# Capillary pull-down limit of a released sheet

A sheet of free length $L$ and thickness $t$ is clamped at both ends above a rigid surface. The undeflected gap is $g$, and liquid fills this gap while the top of the sheet is dry. Capillary suction pulls the sheet down, bending resists, and the closing gap strengthens the suction. The derivation below finds the length at which a balance ceases to exist:

$$
L^4\le \frac{4E't^3g^2}{\gamma\cos\theta}.
$$

Here $\gamma$ is the surface tension of the liquid, $\theta$ its contact angle and $E'$ the bending modulus defined below.

## Premises and conventions

The coordinate $x$ runs along the sheet from one clamp at $x=0$ to the other at $x=L$. The deflection $w(x)$ is positive downward, toward the rigid surface, and $w_0=w(L/2)$ is the centre deflection. Forces and moments are taken per unit width of the sheet.

1. **Sheet.** The sheet is uniform, linearly elastic and initially flat. Slopes are small, the clamps are rigid, and the axial force is zero. Bending is the sole source of deflection until the section on shear.
2. **Modulus.** The bending stress along $x$ equals $E'$ times the bending strain. For an isotropic material with Young's modulus $E$ and Poisson ratio $\nu$, $E'=E$ for a narrow strip free to contract sideways, and $E'=E/(1-\nu^2)$ for a wide sheet whose sideways strain is zero.
3. **Liquid.** The liquid is static and connected, its weight is neglected, and it covers the whole underside of the sheet. Its free surface lies along the open side edges of the gap. It meets the sheet and the lower surface at the same contact angle $\theta$, measured through the liquid, with $0\le\theta<\pi/2$.
4. **Load.** The pressure difference across the sheet is the load. The direct pull of the liquid surface on the sheet edge is left out, and so is the curvature of the liquid surface along that edge.
5. **Centre gap.** The pressure is calculated from the gap at the centre, $d=g-w_0$.
6. **Slow motion.** Inertia is neglected. The sheet passes through its static bending shapes, and its centre moves in the direction of the net load.

## Step 1: the capillary pressure

Let $p_a$ be the gas pressure and $p_l$ the liquid pressure. The Young–Laplace law for a surface curved in one plane gives

$$
p_a-p_l=\frac{\gamma}{R},
$$

where $R$ is the radius of curvature. Both pressures are uniform, so $R$ is constant and the cross-section of the liquid surface is a circular arc.

Let $\varphi$ be the angle between the tangent of this arc and the vertical. At each horizontal face the tangent makes the angle $\theta$ with the face, and therefore $\pi/2-\theta$ with the vertical. Between the two faces $\varphi$ runs from $-(\pi/2-\theta)$ to $+(\pi/2-\theta)$. An arc element $R\,d\varphi$ rises by $R\cos\varphi\,d\varphi$, so the height of the arc is

$$
d=\int_{-(\pi/2-\theta)}^{\pi/2-\theta}R\cos\varphi\,d\varphi
=2R\sin\left(\frac{\pi}{2}-\theta\right)=2R\cos\theta .
$$

Hence $R=d/(2\cos\theta)$. The gas presses on the top of the sheet with $p_a$ and the liquid presses on the underside with $p_l$. The net downward load per unit area is

$$
q=p_a-p_l=\frac{2\gamma\cos\theta}{d}=\frac{2\gamma\cos\theta}{g-w_0}.
$$

The factor 2 comes from the two wetted faces. 

## Step 2: the bending equation

Let $z$ be the distance below the midplane. Bending strains a layer at $z$ by $-z\,w''$, so its stress is $-E'z\,w''$. The bending moment per unit width, positive when the underside is in tension, is

$$
M=\int_{-t/2}^{t/2}\left(-E'z\,w''\right)z\,dz=-\frac{E't^3}{12}\,w'' .
$$

With $V$ as the shear force per unit width, balance of moments and of vertical forces on a short element gives

$$
M'=V,\qquad V'=-q .
$$

Together these give $M''=-q$. The liquid pressure is uniform, so $q$ does not depend on $x$, and

$$
\frac{E't^3}{12}\,w''''=q .
$$

The clamps require $w=0$ and $w'=0$ at $x=0$ and at $x=L$. A polynomial that has double zeros at both ends satisfies all four conditions:

$$
w(x)=A\,x^2(L-x)^2=A\left(x^4-2Lx^3+L^2x^2\right).
$$

Its fourth derivative is $4!\,A$. The bending equation therefore fixes $A=q/(2E't^3)$, and

$$
w(x)=\frac{q\,x^2(L-x)^2}{2E't^3}.
$$

The product $x(L-x)$ is largest at $x=L/2$, where it equals $L^2/4$. The centre thus has the largest deflection,

$$
w_0=\frac{qL^4}{32E't^3}.
$$

It also has the narrowest gap. Premise 5 consequently selects the largest of the values $2\gamma\cos\theta/(g-w(x))$ found along the sheet.

It is convenient to write the elastic response as $q=kw_0$, with the stiffness

$$
k=\frac{32E't^3}{L^4}.
$$

This $k$ is a pressure per unit of centre deflection.

## Step 3: balance between suction and bending

In equilibrium the capillary load equals the load that the bent sheet supports:

$$
kw_0=\frac{2\gamma\cos\theta}{g-w_0}.
$$

Multiplication by $(g-w_0)/k$ gives

$$
w_0(g-w_0)=\frac{2\gamma\cos\theta}{k}
=\frac{\gamma\cos\theta\,L^4}{16E't^3}.
$$

Define the dimensionless load

$$
\lambda=\frac{\gamma\cos\theta\,L^4}{4E't^3g^2}.
$$

The right-hand side of the balance is then $\lambda g^2/4$, and the equation becomes

$$
w_0(g-w_0)=\frac{\lambda g^2}{4}.
$$

This is a quadratic equation for $w_0$. Its roots are

$$
w_\pm=\frac{g}{2}\left(1\pm\sqrt{1-\lambda}\right).
$$

They are real if and only if $\lambda\le1$. For $0<\lambda\le1$ both lie between zero and $g$, so both are possible positions of the sheet. For $\lambda>1$ there is no equilibrium before contact.

## Step 4: which equilibrium holds the sheet

The existence of an equilibrium does not yet show that a flat sheet will stop there. The net downward load is

$$
N(w_0)=\frac{2\gamma\cos\theta}{g-w_0}-kw_0 .
$$

Insert $2\gamma\cos\theta=k\lambda g^2/4$ and complete the square:

$$
N(w_0)=\frac{k}{g-w_0}\left[\left(w_0-\frac g2\right)^2-\frac{g^2}{4}(1-\lambda)\right].
$$

The factor in front is positive for $0\le w_0<g$, so the bracket fixes the direction of motion.

- **For $0<\lambda<1$**, the net load points down when $w_0<w_-$, up when $w_-<w_0<w_+$, and down again when $w_0>w_+$. The equilibrium $w_-$ is stable and $w_+$ is unstable. A sheet that starts flat moves down toward $w_-$ and stays there.
- **For $\lambda=1$**, both equilibria merge at $w_0=g/2$. A sheet that starts flat approaches this point, but a push beyond it leads to contact.
- **For $\lambda>1$**, the net load points down throughout the gap, and the sheet is pulled to the surface.

The condition for a slowly loaded flat sheet to avoid pull-in is therefore $\lambda\le1$, or

$$
\boxed{L^4\le\frac{4E't^3g^2}{\gamma\cos\theta}}
$$

Equality marks the limit and carries no margin against a disturbance. A stable equilibrium requires the strict inequality.

Step 4 is illustrated by the net downward load $N(w_0)$, divided by $k\,g$, against the centre deflection for three fixed values of $\lambda$. At $\lambda$ = 0.75 the curve crosses zero downward at the stable equilibrium $w_-$ and upward at the unstable one $w_+$. At $\lambda=1$ it only touches zero, at half the gap, and at $\lambda$ = 1.25 it stays above zero, so nothing stops the sheet.

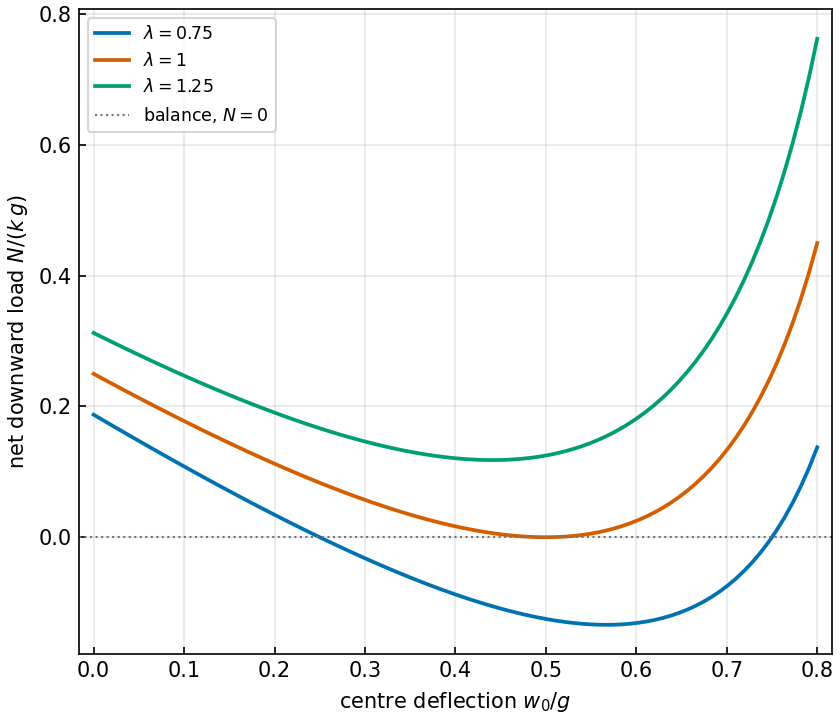

## Step 5: what the limit says

The greatest free length in the bending model is

$$
L_{\max}=\left(\frac{4E't^3g^2}{\gamma\cos\theta}\right)^{1/4}.
$$

It grows as $t^{3/4}$ and as $g^{1/2}$. With all other quantities in the formula fixed, a fourfold increase in thickness raises it by a factor $2\sqrt2$, and a fourfold increase in gap raises it by a factor 2. Lowering $\gamma\cos\theta$ by a factor 16 doubles the permitted length.

The feedback from the closing gap matters. Suppose the pressure were held at its initial value $2\gamma\cos\theta/g$ and failure were defined by $w_0=g$. The bending result would then give

$$
L^4=\frac{16E't^3g^2}{\gamma\cos\theta}=4L_{\max}^4 ,
$$

which overstates the permitted length by a factor $\sqrt2$. With feedback, the sheet loses its balance at half the gap, where the pressure has doubled.

## Step 6: shear in a short sheet

A short sheet also deflects by shear. To include it, replace the bending-only premise by the Timoshenko beam model. The slope is then the sum of the rotation $\psi$ of the cross-section and a shear part:

$$
w'=\psi+\frac{V}{\kappa Gt}.
$$

Here $G$ is the shear modulus and $\kappa$ the shear correction factor. The moment is now $M=-(E't^3/12)\psi'$, and the clamps require $\psi=0$ at both ends.

By symmetry $V=0$ at the centre, so $V=q(L/2-x)$. The rotation obeys the same equation and end conditions as the slope in Step 2, and its integral from a clamp to the centre gives the same bending deflection. Shear adds

$$
w_s=\int_0^{L/2}\frac{q(L/2-x)}{\kappa Gt}\,dx=\frac{qL^2}{8\kappa Gt}.
$$

The total centre deflection is

$$
w_0=\frac{qL^4}{32E't^3}(1+s),\qquad
s=\frac{4E't^2}{\kappa GL^2}.
$$

The stiffness becomes $k/(1+s)$. Steps 3 and 4 then hold with $\lambda$ replaced by $\lambda_s=\lambda(1+s)$, and the condition becomes $\lambda_s\le1$.

To solve it for length, put $b=4E't^2/(\kappa G)$, so that $s=b/L^2$. Since $\lambda=L^4/L_{\max}^4$, the limiting length $L_s$ satisfies

$$
L_s^4+bL_s^2=L_{\max}^4,
\qquad
L_s=\left(\sqrt{L_{\max}^4+\frac{b^2}{4}}-\frac b2\right)^{1/2}.
$$

Because $b>0$, shear lowers the limit.

## Numerical illustration: a short logic channel

Consider a model sheet whose free length equals a channel length of 20 nm. The other values are assumed parameters of this model and do not describe a particular material or liquid.

| Quantity | Value | Status |
|---|---:|---|
| Free length $L$ | 20 nm | given |
| Thickness $t$ | 5 nm | assumed |
| Gap $g$ | 10 nm | assumed |
| Bending modulus $E'$ | 150 GPa | assumed |
| Shear modulus $G$ | 60 GPa | assumed |
| Shear correction factor $\kappa$ | 0.8 | assumed |
| Surface tension $\gamma$ | 0.07 N/m | assumed |
| $\cos\theta$ | 0.9 | assumed |

The initial capillary pressure is $2\gamma\cos\theta/g$, or 12.6 MPa. The bending limit is $L_{\max}$ = 104 nm. At the chosen length the bending load parameter is $\lambda$ = 0.00134.

The shear ratio is $s$ = 0.781, which gives $\lambda_s$ = 0.00239. The limit with shear is $L_s$ = 104 nm. The stable centre deflection follows from the smaller root with $\lambda_s$ in place of $\lambda$:

$$
w_0=\frac g2\left(1-\sqrt{1-\lambda_s}\right).
$$

Its value is 0.00599 nm. The load parameter with shear is below one hundredth of its pull-in value, so this short channel is a safe reference case within the stated model.